\section*{Primary Bjerknes force and bubble sorting in a standing wave: margin comments}

\paragraph{The line under comment.}
A gas bubble of equilibrium radius $R_0$ sits at position $x$ in a liquid of density $\rho$ that carries the acoustic pressure
\begin{equation}
p(x,t)=P_A\cos(kx)\cos(\omega t),\qquad k=\omega/c ,
\label{field}
\end{equation}
where $c$ is the speed of sound. The period-averaged force on the bubble along $+x$ is
\begin{equation}
\langle F\rangle=-\frac{\pi R_0 k P_A^2}{\rho(\omega_0^2-\omega^2)}\,\sin(2kx),
\label{result}
\end{equation}
with $\omega_0$ the angular frequency of free radial oscillation. Bubbles smaller than the resonant size are driven to pressure antinodes, $|\cos kx|=1$, and larger ones to pressure nodes, $\cos kx=0$. The comments below supply the steps.

\paragraph{``A small undamped bubble'': the premises.}
\begin{enumerate}
\item The bubble stays spherical, with radius $R(t)$, and its centre is held at $x$. The quantity sought is the force that the liquid exerts on it.
\item The incident liquid velocity $u(t)$ is taken as uniform over the bubble, and the liquid around the bubble as incompressible and irrotational. This is the meaning of ``small'': $kR_0\ll1$.
\item Viscosity, heat loss and sound radiation are left out of the radial motion. This is the meaning of ``undamped''.
\item The gas follows a polytropic law with exponent $\kappa\ge1$. Vapour pressure and gas exchange with the liquid are left out.
\item The amplitude $P_A$ is small enough for a power expansion of $R(t)$, the drive is off resonance, $\omega\neq\omega_0$, and $R(t)$ has the period $2\pi/\omega$ of the drive.
\end{enumerate}
Angle brackets denote the average over one period. Dots denote time derivatives.

\paragraph{``The force is $-V\,\partial p/\partial x$'': which pressure is meant?}
The force comes from the full pressure on the bubble wall, and this includes the disturbance made by the bubble itself. The formula, however, contains the incident pressure alone. To see why, start with the incident velocity. The linearised Euler equation gives
\begin{equation}
\rho\dot u=-\frac{\partial p}{\partial x}=kP_A\sin(kx)\cos(\omega t).
\label{euler}
\end{equation}
Use spherical coordinates centred on the bubble, with $\theta$ measured from the $+x$ direction, and write the liquid velocity as $\nabla\phi$. The potential
\begin{equation}
\phi=u\cos\theta\left(r+\frac{R^3}{2r^2}\right)-\frac{R^2\dot R}{r}
\label{phi}
\end{equation}
solves Laplace's equation and tends to the uniform stream far away. Its radial derivative at $r=R$ is
\begin{equation}
u\cos\theta\,(1-1)+\dot R=\dot R ,
\end{equation}
so the liquid follows the wall. The tangential velocity there is $-\frac32u\sin\theta$.

The unsteady Bernoulli equation gives the pressure,
\begin{equation}
p_{\rm tot}=P(t)-\rho\left(\frac{\partial\phi}{\partial t}+\frac12|\nabla\phi|^2\right).
\label{bern}
\end{equation}
The time derivative is taken at fixed $r$, and $r=R$ is inserted afterwards:
\begin{equation}
\left.\frac{\partial\phi}{\partial t}\right|_{r=R}
=\frac32\left(R\dot u+\dot R u\right)\cos\theta-\left(R\ddot R+2\dot R^2\right).
\label{phit}
\end{equation}
The term with $\dot R u$ arises because the dipole strength $uR^3/2$ changes when the bubble pulsates. The squared speed on the wall is
\begin{equation}
|\nabla\phi|^2_{r=R}=\dot R^2+\frac94u^2\sin^2\theta .
\label{speed}
\end{equation}
It is symmetric about $\theta=\pi/2$ and gives no net force. The same holds for $P(t)$ and for the last bracket of (\ref{phit}).

The $x$ component of the force is minus the integral of $p_{\rm tot}\cos\theta$ over the wall. Since the integral of $\cos^2\theta$ over a sphere is $4\pi R^2/3$,
\begin{equation}
F=2\pi\rho R^2\left(R\dot u+\dot R u\right).
\label{inst}
\end{equation}
With $V=4\pi R^3/3$ and $\dot V=4\pi R^2\dot R$ this can be rearranged as
\begin{equation}
F=\rho V\dot u+\frac{d}{dt}\left(\frac12\rho V u\right).
\label{split}
\end{equation}
The second term is the effect of the disturbance. It is the time derivative of a periodic quantity, so its average is zero. Equation (\ref{euler}) then gives
\begin{equation}
\langle F\rangle=\rho\langle V\dot u\rangle=-\left\langle V\frac{\partial p}{\partial x}\right\rangle .
\label{mean}
\end{equation}
The incident gradient thus suffices for the mean force, although it does not suffice for the instantaneous force.

\paragraph{``The bubble is an oscillator'': where $\omega_0$ comes from.}
Let $p_0$ be the static liquid pressure. At the position of the centre the incident pressure is $p_0+p$. Applied to the incident stream alone, Bernoulli's equation gives $P=p_0+p+\frac12\rho u^2$. The average of $\sin^2\theta$ over a sphere is $2/3$, so (\ref{bern})--(\ref{speed}) give the mean wall pressure
\begin{equation}
\bar p_{\rm wall}=p_0+p+\rho\left(R\ddot R+\frac32\dot R^2\right)-\frac14\rho u^2 .
\label{wall}
\end{equation}
With surface tension $\sigma$, the gas pressure exceeds this by $2\sigma/R$. The radial balance is therefore
\begin{equation}
\bar p_{\rm wall}=p_{g0}\left(\frac{R_0}{R}\right)^{3\kappa}-\frac{2\sigma}{R},
\qquad p_{g0}=p_0+\frac{2\sigma}{R_0}.
\label{balance}
\end{equation}
The value of $p_{g0}$ follows from equilibrium at $R=R_0$.

Set $R=R_0+\xi$ and keep first powers of $P_A$. The terms in $\dot R^2$ and $u^2$ are of second order and drop out. The right side of (\ref{balance}) becomes
\begin{equation}
p_0-\left(3\kappa p_{g0}-\frac{2\sigma}{R_0}\right)\frac{\xi}{R_0}.
\end{equation}
The surface-tension part enters with a sign opposite to that of the gas part, because $2\sigma/R$ falls when the bubble grows. Dividing by $\rho R_0$ leaves
\begin{equation}
\ddot\xi+\omega_0^2\xi=-\frac{P_A}{\rho R_0}\cos(kx)\cos(\omega t),
\label{osc}
\end{equation}
\begin{equation}
\omega_0^2=\frac{1}{\rho R_0^2}\left(3\kappa p_{g0}-\frac{2\sigma}{R_0}\right).
\label{w0}
\end{equation}
The minus sign in (\ref{osc}) states that excess pressure pushes the wall inwards.

\paragraph{``Hence the volume oscillates in phase or in antiphase.''}
A trial solution proportional to $\cos(\omega t)$ turns $\ddot\xi$ into $-\omega^2\xi$. The periodic solution is
\begin{equation}
\xi=-\frac{P_A\cos(kx)}{\rho R_0(\omega_0^2-\omega^2)}\cos(\omega t).
\label{xi}
\end{equation}
For $\omega<\omega_0$ the bubble is smallest when the local pressure is highest. For $\omega>\omega_0$ the denominator changes sign, and the bubble is largest when the local pressure is highest. This reversal is the origin of the sorting.

\paragraph{``Averaging gives the force'': the factors of two.}
To first order, $V=V_0+4\pi R_0^2\xi$ with $V_0=4\pi R_0^3/3$. The constant $V_0$ multiplies $\cos(\omega t)$ in (\ref{mean}) and averages to zero. A rigid sphere would thus feel no mean force in this model. The remaining part is
\begin{equation}
\langle F\rangle=kP_A\sin(kx)\;4\pi R_0^2\left[-\frac{P_A\cos(kx)}{\rho R_0(\omega_0^2-\omega^2)}\right]\left\langle\cos^2(\omega t)\right\rangle .
\label{assemble}
\end{equation}
Here $\langle\cos^2(\omega t)\rangle=\frac12$ and $\sin(kx)\cos(kx)=\frac12\sin(2kx)$. The two halves reduce $4\pi$ to $\pi$, one power of $R_0$ cancels, and (\ref{result}) follows. The force repeats every half wavelength, since it depends on the product of the local pressure amplitude and its gradient.

\paragraph{``To lowest order'': why linear bubble motion suffices.}
The force is quadratic in $P_A$, yet $\xi$ was computed to first order. This is consistent because the gradient in (\ref{mean}) already carries one factor $P_A$. The next correction could be cubic, through the second-order part of $V$. For $2\omega\neq\omega_0$ that part is driven by products of two quantities of frequency $\omega$, so it contains a constant and terms of frequency $2\omega$. Both are orthogonal to $\cos(\omega t)$ over a period:
\begin{equation}
\left\langle\left[A+B\cos(2\omega t)+C\sin(2\omega t)\right]\cos(\omega t)\right\rangle=0 .
\label{orth}
\end{equation}
The cubic term vanishes, and corrections within this model begin at order $P_A^4$ at the earliest.

\paragraph{``Small bubbles go to antinodes'': from frequency to size.}
Inserting $p_{g0}$ into (\ref{w0}) gives
\begin{equation}
\omega_0^2=\frac{1}{\rho R_0^2}\left[3\kappa p_0+(3\kappa-1)\frac{2\sigma}{R_0}\right].
\label{size}
\end{equation}
Both terms are positive and fall as $R_0$ grows, so $\omega_0$ decreases steadily with size. For a given $\omega$ there is one resonant radius $R_{\rm res}$, at which $\omega_0=\omega$. It follows that $R_0<R_{\rm res}$ means $\omega_0>\omega$, and $R_0>R_{\rm res}$ means $\omega_0<\omega$.

\paragraph{``Go to'': zero force is not yet attraction.}
The force vanishes at nodes and antinodes alike. Which of them attracts is decided by the slope. Write
\begin{equation}
\langle F\rangle=-F_0\sin(2kx)=-\frac{d\Phi}{dx},\qquad \Phi=-\frac{F_0}{2k}\cos(2kx),
\label{pot}
\end{equation}
\begin{equation}
F_0=\frac{\pi R_0kP_A^2}{\rho(\omega_0^2-\omega^2)} .
\end{equation}
At an antinode $\cos(2kx)=1$, and at a node $\cos(2kx)=-1$. If $F_0>0$, the minima of $\Phi$ lie at the antinodes. If $F_0<0$, they lie at the nodes.

To follow the migration, release the centre and add one premise: averaged over a period, the bubble drifts at velocity $M\langle F\rangle$ with a constant mobility $M>0$, where $\langle F\rangle$ is the held-bubble force at the current position. Then $\dot x=-MF_0\sin(2kx)$. Since
\begin{equation}
\frac{d}{dt}\tan(kx)=\frac{k\dot x}{\cos^2(kx)}=-2kMF_0\tan(kx),
\end{equation}
a bubble that starts at $x_0$ with $0<kx_0<\pi/2$ obeys
\begin{equation}
\tan(kx)=\tan(kx_0)\,e^{-2kMF_0t}.
\label{drift}
\end{equation}
For $F_0>0$ the tangent decays to zero and the bubble approaches the antinode $x=0$. For $F_0<0$ it grows without bound and the bubble approaches the node $kx=\pi/2$. Reflection in $x=0$ and shifts by half a wavelength cover the other starting points between nodes and antinodes. This completes the sorting rule.

\paragraph{Numerical illustration: a megasonic bath.}
Take a bubble of radius 10\,$\mu$m in a model of water driven at 1\,MHz. The static pressure is 100\,kPa and the acoustic amplitude is 20\,kPa. The model liquid has an assumed density of 1000\,kg/m$^3$, an assumed sound speed of 1500\,m/s and an assumed surface tension of 0.07\,N/m. The assumed polytropic exponent of the gas is 1.4.

Equation (\ref{w0}) gives a free-oscillation frequency $\omega_0/2\pi$ of 343\,kHz, which is below the drive frequency. Setting $\omega_0=\omega$ in (\ref{size}) gives a resonant radius of 3.70\,$\mu$m. The bubble is larger than this, so it belongs at a pressure node.

The wavelength is 1.50\,mm and $kR_0$ is 0.0419. Place the bubble an eighth of a wavelength from the antinode, at $x=$ 187.5\,$\mu$m, where $\sin(2kx)=1$. Equation (\ref{xi}) gives a radial amplitude of 40.6\,nm, which is a fraction 0.00406 of the radius. The mean force from (\ref{result}) is
\begin{center}
$\langle F\rangle=$ 1.51\,nN.
\end{center}
Its positive sign points away from the antinode at $x=0$ and towards the node at $x=$ 375\,$\mu$m.

The two force curves cross zero at the pressure node with opposite slopes: the force on the larger bubble points towards the node from both sides, and that on the smaller one points away from it. They show $\langle F\rangle$ from (\ref{result}) over half a wavelength, from one antinode to the next, for radii of 3\,$\mu$m and 10\,$\mu$m, which lie on either side of $R_{\rm res}$. The drive is held at 1\,MHz and 20\,kPa, and the static pressure and the properties of the liquid and gas are those given above.

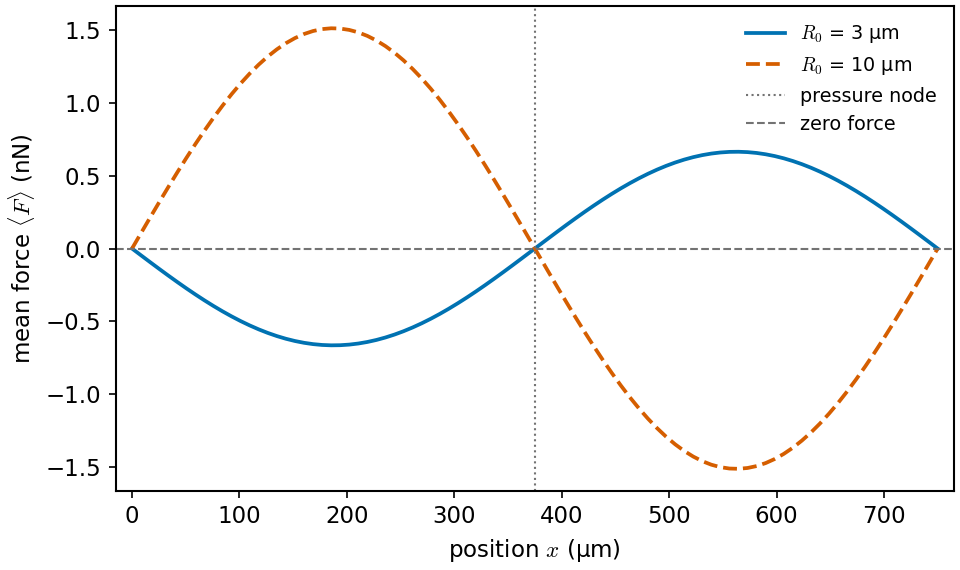

